# Optimum metal thickness for one-sided current

A metal plate of thickness $t$, conductivity $\sigma$ and permeability $\mu$ carries a tangential magnetic field of angular frequency $\omega$ on one face and none on the other. Its surface resistance $R$ is given by

$$
\frac{R}{R_s}=F(x)=\frac{\sinh 2x+\sin 2x}{\cosh 2x-\cos 2x},\qquad x=\frac{t}{\delta}, \tag{1}
$$

where the skin depth $\delta$ and the surface resistance $R_s$ of infinitely thick metal are

$$
\delta=\sqrt{\frac{2}{\omega\mu\sigma}},\qquad R_s=\frac{1}{\sigma\delta}.
$$

The global minimum over all thicknesses is

$$
t_{\mathrm{opt}}=\frac{\pi}{2}\,\delta,\qquad \frac{R_{\min}}{R_s}=\tanh\frac{\pi}{2}. \tag{2}
$$

This ratio equals 0.917, so at the same frequency and current the plate dissipates 8.3 percent less than infinitely thick metal. Route 1 below obtains (1) and (2) from the field equation and the power that enters the front face. Route 2 obtains them from a network of current modes and the heat that each mode produces.

## Model and conventions

Both routes start from five premises.

1. **Geometry.** The plate fills $0\le z\le t$ and has flat faces. The fields vary with $z$ and with time, and are uniform along the plate.
2. **Material.** The current density obeys the local Ohm law $J=\sigma E$. The quantities $\sigma$ and $\mu$ are real, positive and independent of position, frequency and field strength.
3. **Quasi-static metal.** The displacement current inside the plate is omitted.
4. **One-sided field.** The tangential magnetic field is a prescribed value $K$ at the front face $z=0$ and is zero at the back face $z=t$.
5. **Steady state.** The drive is sinusoidal and all transients have decayed.

Since $t$ is the thickness, time is written $\tau$, and a dot means $\partial/\partial\tau$. Phasors are peak amplitudes with the factor $e^{j\omega\tau}$, and units are SI. The electric field and the current point along a tangential unit vector $\mathbf e_1$, and the magnetic field along $\mathbf e_2$, with $\mathbf e_1\times\mathbf e_2=\mathbf e_z$.

With these directions Ampère's law reads $J=-\partial H/\partial z$. Integrating from a depth $z$ to the back face and using premise 4 gives

$$
H(z)=\int_z^t J(z')\,dz',\qquad K=\int_0^t J\,dz. \tag{3}
$$

The field $K$ at the front face is therefore also the net current per unit width. The surface resistance is defined through the time-averaged Joule heat per unit area,

$$
\bar P=\frac{1}{2\sigma}\int_0^t |J|^2\,dz=\frac12 R\,|K|^2. \tag{4}
$$

Minimising $R$ thus means minimising the heat at fixed $K$, $\omega$, $\sigma$ and $\mu$.

## Route 1: field equation and surface impedance

### Step 1. Solve for the field

In phasor form the laws of Ampère and Faraday are

$$
\frac{dH}{dz}=-\sigma E,\qquad \frac{dE}{dz}=-j\omega\mu H. \tag{5}
$$

Differentiating the first and inserting the second gives

$$
\frac{d^2H}{dz^2}=\gamma^2H,\qquad \gamma^2=j\omega\mu\sigma,\qquad \gamma=\frac{1+j}{\delta}.
$$

The solutions that vanish at $z=t$ are multiples of $\sinh\gamma(t-z)$. Because $\gamma t$ has a positive real part, $\sinh\gamma t$ is nonzero, and the condition $H(0)=K$ fixes the multiple:

$$
H(z)=K\,\frac{\sinh\gamma(t-z)}{\sinh\gamma t},\qquad
J(z)=\gamma K\,\frac{\cosh\gamma(t-z)}{\sinh\gamma t}. \tag{6}
$$

Define the surface impedance as $Z=E(0)/H(0)$. With $E=J/\sigma$,

$$
Z=Z_\infty\coth\gamma t,\qquad Z_\infty=\frac{\gamma}{\sigma}=(1+j)R_s. \tag{7}
$$

### Step 2. Relate the impedance to the heat

Equations (5) give $d(EH^*)/dz=-\sigma|E|^2-j\omega\mu|H|^2$. On integrating across the plate, the term at the back face drops out because $H(t)=0$. What remains is Poynting's theorem for the plate:

$$
Z\,|K|^2=\sigma\int_0^t|E|^2dz+j\omega\mu\int_0^t|H|^2dz.
$$

The real part of the right side is $2\bar P$. Comparison with (4) shows that $R=\operatorname{Re}Z$.

### Step 3. Take the real part

Put $w=\gamma t=(1+j)x$, so that $w+w^*=2x$ and $w-w^*=2jx$. The product formulas for hyperbolic functions give

$$
\cosh w\,\sinh w^*=\tfrac12(\sinh2x-j\sin2x),\qquad
\sinh w\,\sinh w^*=\tfrac12(\cosh2x-\cos2x).
$$

Their quotient is $\coth w$. Write $D=\cosh2x-\cos2x$, which is positive for $x>0$. Multiplying the quotient by $1+j$ yields

$$
\frac{Z}{R_s}=\frac{\sinh2x+\sin2x}{D}+j\,\frac{\sinh2x-\sin2x}{D}. \tag{8}
$$

The real part is (1). As $x\to\infty$ it tends to 1, which confirms that $R_s$ belongs to infinitely thick metal. As $x\to0$ it behaves as $1/x$, so $R$ approaches the direct-current sheet resistance $1/(\sigma t)$.

### Step 4. Find the global minimum

The numerator of $F$ has the derivative $2(\cosh2x+\cos2x)$, and $D$ has the derivative $2(\sinh2x+\sin2x)$. The quotient rule gives

$$
F'(x)=\frac{2\left[\cosh^22x-\cos^22x-(\sinh2x+\sin2x)^2\right]}{D^2}.
$$

When the square is expanded, $\cosh^22x-\sinh^22x=1$ cancels against $\cos^22x+\sin^22x=1$. The cross term survives:

$$
F'(x)=-\frac{4\sinh2x\,\sin2x}{D^2}. \tag{9}
$$

The slope has the sign of $-\sin2x$. The stationary points are therefore $x=p\pi/2$ with $p=1,2,3,\dots$, and they are minima for odd $p$ and maxima for even $p$. Their values follow from the half-angle formulas:

$$
F\!\left(\frac{p\pi}{2}\right)=\frac{\sinh p\pi}{\cosh p\pi-(-1)^p}=
\begin{cases}\tanh(p\pi/2), & p\ \text{odd},\\ \coth(p\pi/2), & p\ \text{even}.\end{cases}
$$

Between two successive multiples of $\pi$, the function falls to the midpoint and then rises. The global minimum is thus the smallest of the values with odd $p$. Since $\tanh$ is increasing, this is the value at $p=1$, which proves (2).

### The minimum as an interference effect

The field (6) is proportional to $e^{-\gamma z}-e^{-\gamma(2t-z)}$, the sum of an inward wave and its reflection from the back face. In the same terms (7) reads

$$
Z=Z_\infty\,\frac{1+e^{-2\gamma t}}{1-e^{-2\gamma t}}.
$$

The wavelength in the metal is $2\pi\delta$, so $t_{\mathrm{opt}}$ is a quarter wavelength and the round-trip factor is $e^{-2\gamma t}=-e^{-\pi}$. At the front face the returning wave multiplies the electric field of the inward wave by $1-e^{-\pi}$ and its magnetic field by $1+e^{-\pi}$. The ratio of these two factors is $\tanh(\pi/2)$.

## Route 2: current modes and energy balance

This route starts again from (3) and (4) and uses no result of Route 1. In Steps 1 and 2 the currents are real, instantaneous quantities.

### Step 1. Expand the current

The functions $\cos(n\pi z/t)$ with $n=0,1,2,\dots$ are a complete orthogonal set on the thickness of the plate. Any square-integrable current distribution with net current $K$ can therefore be written

$$
J=\frac1t\left[K+\sum_{n=1}^\infty i_n\cos\frac{n\pi z}{t}\right]. \tag{10}
$$

The first term is a uniform current. Each further term is an eddy mode of amplitude $i_n$, whose forward and backward currents add to zero. Equation (3) gives the magnetic field

$$
H=K\left(1-\frac zt\right)-\sum_{n=1}^\infty\frac{i_n}{n\pi}\sin\frac{n\pi z}{t},
$$

which meets both boundary values for any choice of the $i_n$.

By orthogonality of the cosines, the instantaneous heat per unit area has no cross terms:

$$
P=\frac1\sigma\int_0^tJ^2dz=\frac{1}{\sigma t}\left[K^2+\frac12\sum_{n=1}^\infty i_n^2\right]. \tag{11}
$$

For the magnetic energy we need the orthogonality of the sines and three integrals:

$$
\int_0^t\left(1-\frac zt\right)^2dz=\frac t3,\qquad
\int_0^t\sin^2\frac{n\pi z}{t}\,dz=\frac t2,\qquad
\int_0^t\left(1-\frac zt\right)\sin\frac{n\pi z}{t}\,dz=\frac{t}{n\pi}.
$$

The energy per unit area stored in the plate is then

$$
W=\frac\mu2\int_0^tH^2dz=\frac{\mu t}{2}\left[\frac{K^2}{3}+\sum_{n=1}^\infty\frac{i_n^2/2-2i_nK}{n^2\pi^2}\right]. \tag{12}
$$

Equations (11) and (12) describe a network of resistances and inductances. Each eddy mode is a closed loop with a mutual inductance to the net current and no coupling to any other eddy mode.

### Step 2. Write the loop equations

For a linear network without capacitance, Kirchhoff's voltage law can be written as Lagrange's equations, with the magnetic energy as kinetic energy and $P/2$ as Rayleigh's dissipation function. The source and the field outside the plate couple to the net current $K$. An eddy mode has no net current, so no external voltage drives its loop, and

$$
\frac{d}{d\tau}\frac{\partial W}{\partial i_n}+\frac12\frac{\partial P}{\partial i_n}=0.
$$

Inserting (11) and (12) gives

$$
\frac{\mu t}{2n^2\pi^2}\left(\frac{di_n}{d\tau}-2\dot K\right)+\frac{i_n}{2\sigma t}=0.
$$

After multiplication by $2\sigma t$ this is a relaxation equation with a time constant $T_n$:

$$
T_n\frac{di_n}{d\tau}+i_n=2T_n\dot K,\qquad T_n=\frac{\mu\sigma t^2}{n^2\pi^2}. \tag{13}
$$

### Step 3. Add up the heat

In the sinusoidal steady state the phasors obey

$$
i_n=K\,\frac{2j\omega T_n}{1+j\omega T_n},\qquad \omega T_n=\frac{2x^2}{n^2\pi^2}. \tag{14}
$$

The amplitudes fall as $1/n^2$ for large $n$, so the series (10) converges uniformly. Time averaging replaces each square in (11) by half the squared modulus of its phasor. The definition (4) then gives

$$
R=\frac{1}{\sigma t}\left[1+2\sum_{n=1}^\infty\frac{(\omega T_n)^2}{1+(\omega T_n)^2}\right]. \tag{15}
$$

Two effects compete here. A thicker plate lowers the prefactor $1/(\sigma t)$, but it lengthens every $T_n$ and so raises every term of the sum.

Divide (15) by $R_s$ and use $1/(\sigma tR_s)=1/x$. The summand is even in $n$, and the uniform current supplies the term $n=0$, so

$$
F(x)=\sum_{n=-\infty}^{\infty}g(n),\qquad g(s)=\frac{4x^3}{\pi^4s^4+4x^4}. \tag{16}
$$

### Step 4. Transform the sum

Poisson's summation formula states that $\sum_n g(n)=\sum_m\hat g(m)$, where $\hat g(m)=\int g(s)\,e^{2\pi jms}\,ds$ and both sums run over all integers. It holds when $g$ and $\hat g$ are continuous and fall at least as fast as the inverse square of their arguments. Here $g$ is even and falls as $s^{-4}$. The substitution $s=xv/\pi$ gives

$$
\hat g(m)=\frac4\pi\int_{-\infty}^{\infty}\frac{e^{j\kappa v}}{v^4+4}\,dv,\qquad \kappa=2|m|x.
$$

Close the contour in the upper half plane, which contains the simple poles $v=1+j$ and $v=-1+j$. At either pole $v^4=-4$, so the residue is $e^{j\kappa v}/(4v^3)=-v\,e^{j\kappa v}/16$. The integral equals

$$
-\frac{2\pi j}{16}\,e^{-\kappa}\left[(1+j)e^{j\kappa}+(-1+j)e^{-j\kappa}\right]=\frac\pi4\,e^{-\kappa}(\cos\kappa+\sin\kappa).
$$

The transform decays exponentially, so the conditions of the formula are met, and

$$
F(x)=1+2\sum_{m=1}^\infty e^{-2mx}\,(\cos2mx+\sin2mx). \tag{17}
$$

Set $q=e^{-2x}$, $\theta=2x$ and $\Delta=1-2q\cos\theta+q^2$. Since $q<1$, the geometric series in $qe^{j\theta}$ converges. Its real and imaginary parts give

$$
1+2\sum_{m=1}^\infty q^m\cos m\theta=\frac{1-q^2}{\Delta},\qquad
\sum_{m=1}^\infty q^m\sin m\theta=\frac{q\sin\theta}{\Delta}. \tag{18}
$$

Hence $F=(1-q^2+2q\sin\theta)/\Delta$. Dividing numerator and denominator by $2q$ turns them into $\sinh2x+\sin2x$ and $\cosh2x-\cos2x$, which is (1).

### Step 5. Read the minimum from the series

The series (17) and its derivative converge uniformly on any range of $x$ bounded away from zero, so it may be differentiated term by term. The cosine terms cancel:

$$
F'(x)=-8\sum_{m=1}^\infty m\,q^m\sin m\theta=-\frac{8q(1-q^2)\sin\theta}{\Delta^2}.
$$

The last form follows by differentiating the first sum of (18) with respect to $\theta$ at fixed $q$. The slope is negative up to $\theta=\pi$ and changes sign at each $\theta=p\pi$. At these points all the sines in (17) vanish, and a plain geometric series is left:

$$
F=1+2\sum_{m=1}^\infty r^m=\frac{1+r}{1-r},\qquad r=(-1)^p\,e^{-p\pi}.
$$

This value increases with $r$, and the most negative $r$ is $-e^{-\pi}$, at $p=1$. The global minimum therefore lies at $x=\pi/2$ and equals $(1-e^{-\pi})/(1+e^{-\pi})=\tanh(\pi/2)$, which is (2). By (14), the slowest eddy mode has $\omega T_1=1/2$ at this thickness.

## What each route assumes

The routes share the five premises and differ in where they use them.

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Induction | Faraday's law at each depth | Lagrange's equation for each loop |
| Uniform $\sigma$ and $\mu$ | Make $\gamma$ a constant | Make the eddy modes independent |
| No displacement current | Gives $\gamma^2=j\omega\mu\sigma$ | Gives (3) and leaves no capacitance |
| Zero field at the back | Selects the solution (6) | Is built into the expansion of $H$ |
| Sinusoidal drive | Enters at the start, in (5) | Enters at (14) |
| Loss | Power entering the front face | Heat summed over the modes |
| Mathematics | Linear differential equation | Completeness, Poisson summation, residues |

The two routes agree on the current distribution as well as on the loss. Projecting the current (6) on a cosine gives

$$
2\int_0^tJ\cos\frac{n\pi z}{t}\,dz=K\,\frac{2\gamma^2}{\gamma^2+n^2\pi^2/t^2},
$$

which is the amplitude $i_n$ of (14). Since the premises are shared, this agreement checks the algebra and leaves the premises as assumptions.

**Route 2 can drop premise 5.** Equations (11) and (13) were obtained before any frequency was chosen. They give the heat for an arbitrary differentiable waveform $K(\tau)$ once the initial amplitudes $i_n$ are specified.

**Route 1 can relax premise 4.** Let the back face see a load, $E(t)=Z_bH(t)$. The field is then proportional to $e^{-\gamma z}-\rho\,e^{-\gamma(2t-z)}$ with $\rho=(Z_b-Z_\infty)/(Z_b+Z_\infty)$. The impedance at the front becomes

$$
Z_{\mathrm{loaded}}=Z_\infty\frac{1+\rho\,e^{-2\gamma t}}{1-\rho\,e^{-2\gamma t}}
=Z-\frac{Z_\infty^2}{(Z_b+Z)\sinh^2\gamma t}, \tag{19}
$$

with $Z$ from (7). Its real part counts the power passed to the load together with the heat in the plate. Premise 4 is the limit $|Z_b|\to\infty$. A backing of infinitely thick metal of the same kind has $\rho=0$, and the dependence on $t$ disappears.

At the optimum thickness $|Z|=\sqrt2\,R_{\min}$ and $|\sinh\gamma t|=\cosh(\pi/2)$. For a load of any phase with $|Z_b|>\sqrt2\,R_{\min}$, the triangle inequality applied to (19) gives

$$
\frac{|\operatorname{Re}Z_{\mathrm{loaded}}-R_{\min}|}{R_{\min}}\le
\frac{2R_s^2}{R_{\min}\cosh^2(\pi/2)\,\left(|Z_b|-\sqrt2\,R_{\min}\right)}. \tag{20}
$$

A plate driven on both faces, with $H(0)=K$ and $H(t)=-K$, has a field proportional to $\sinh\gamma(t/2-z)$, which vanishes on the midplane. Each half is then a one-sided plate, and the optimum total thickness is $\pi\delta$.

## Example: wall of a substrate-integrated guide

Take a model metal wall at 30 GHz, with an assumed conductivity of 6 × 10⁷ S/m and with $\mu=\mu_0$ and permittivity $\varepsilon_0$ also assumed. All numbers below belong to this model. The skin depth is 375 nm and $R_s$ is 44.4 mΩ. The optimum thickness is 589 nm, where $R_{\min}$ is 40.7 mΩ.

Model the guide as a rectangle whose via rows are replaced by continuous side walls. Assume a width $a$ of 4.5 mm, a height $b$ of 0.5 mm and a lossless, nonmagnetic filling of relative permittivity $\varepsilon_r$ equal to 2.2. With $k=\omega\sqrt{\varepsilon_r}/c$, the TE$_{10}$ mode has the propagation constant $\beta=\sqrt{k^2-\pi^2/a^2}$. Its cutoff, 22.5 GHz, lies below the operating frequency.

We work to first order in $R$, taking the field of the lossless mode as the prescribed field on the inner face of each wall and zero field outside. Let $y$ run across the width, and let the electric field be $E_0\sin(\pi y/a)$. By Faraday's law the transverse and longitudinal magnetic fields have the amplitudes

$$
\frac{\beta E_0}{\omega\mu_0}\sin\frac{\pi y}{a},\qquad \frac{\pi E_0}{a\,\omega\mu_0}\cos\frac{\pi y}{a}.
$$

Both are tangential to the broad walls, and their losses add. By (4), the two broad walls together dissipate $Rak^2E_0^2/(2\omega^2\mu_0^2)$ per unit length. The mode carries the power $ab\beta E_0^2/(4\omega\mu_0)$. The broad-wall part of the amplitude attenuation constant is half the ratio of the two:

$$
\alpha_w=\frac{R\,k^2}{\omega\mu_0\,b\,\beta}. \tag{21}
$$

Multiplication by 8.686 converts it to decibels per unit length.

| $x$ | $t$ (nm) | $R/R_s$ | $R$ (mΩ) | Broad-wall loss (dB/m) |
|---|---|---|---|---|
| $1/2$ | 188 | 2.0111 | 89.4 | 9.22 |
| $1$ | 375 | 1.0856 | 48.2 | 4.98 |
| $\pi/2$ | 589 | 0.9172 | 40.7 | 4.20 |
| 2 | 750 | 0.9489 | 42.2 | 4.35 |
| $\pi$ | 1179 | 1.0037 | 44.6 | 4.60 |
| $3\pi/2$ | 1768 | 0.9998 | 44.4 | 4.58 |
| $\infty$ | $\infty$ | 1 | 44.4 | 4.58 |

By (1), the wall matches thick metal where $\sin2x+\cos2x=e^{-2x}$. The monotonic stretches found from (9) contain one such point between 0 and $\pi/2$ and one between $\pi/2$ and $\pi$. They lie at $x$ = 1.14 and $x$ = 2.75, so every model wall between 428 nm and 1032 nm thick has less loss than an infinitely thick one.

How closely must the thickness be held to the optimum? The plot of $R/R_s$ against $x=t/\delta$, at fixed $\omega$, $\sigma$ and $\mu$, shows that the minimum of 0.917 at $x=\pi/2$ is lopsided, so a wall that is too thin costs more than one that is too thick by the same amount. Below $x$ = 1.14 the resistance climbs steeply above the thick-metal value, whereas beyond $x$ = 2.75 it exceeds that value by at most 0.37 percent, at $x=\pi$.

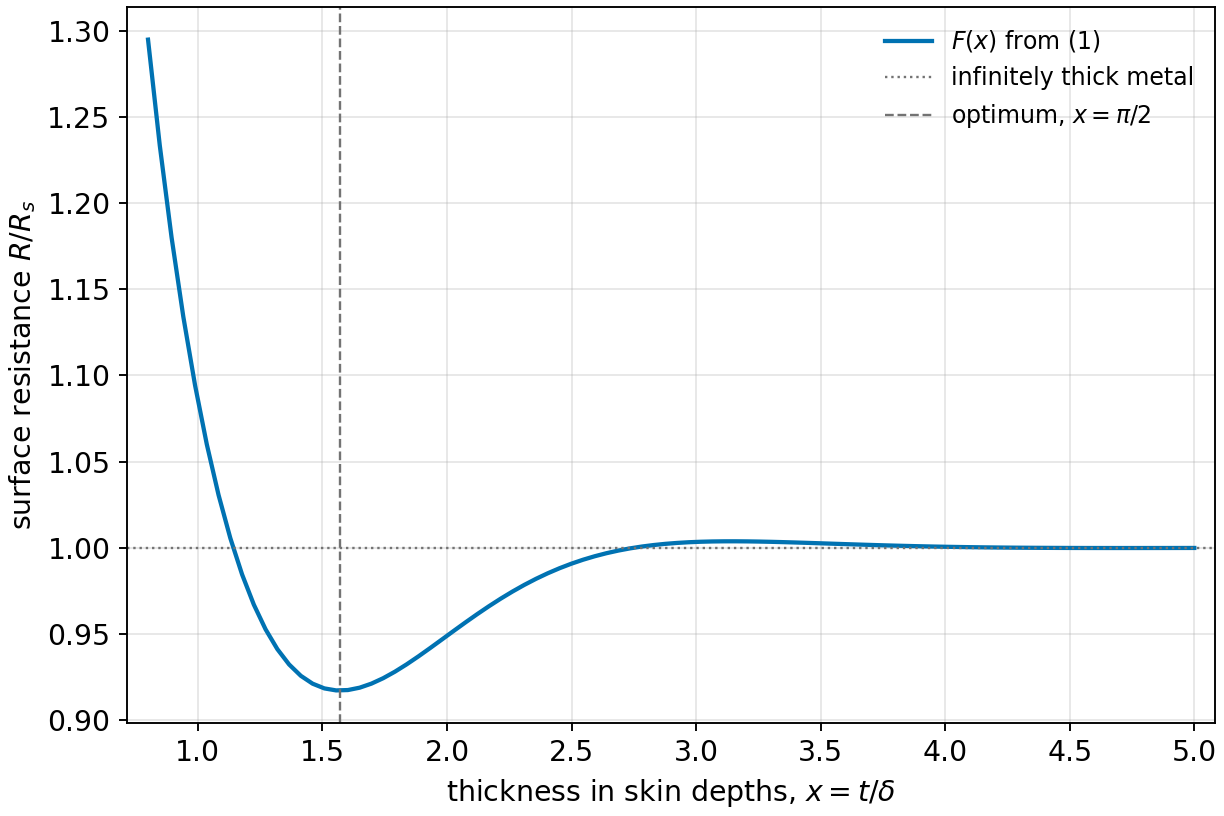

The terms dropped by premises 1, 3 and 4 can be evaluated for this wall:

- **Variation along the wall.** On the broad walls, the tangential Laplacian of the mode field is $-k^2$ times the field, which replaces $\gamma^2$ by $\gamma^2+k^2$. The relative size of the change is $k^2\delta^2/2$, or 6.1 × 10⁻⁸.
- **Displacement current.** Its ratio to the conduction current is $\omega\varepsilon_0/\sigma$, or 2.8 × 10⁻⁸.
- **Field behind the wall.** For an assumed load of magnitude 100 Ω and any phase, (20) bounds the relative change of $\operatorname{Re}Z_{\mathrm{loaded}}$ (heat plus power passed to the load) at $t_{\mathrm{opt}}$ by 1.5 × 10⁻⁴.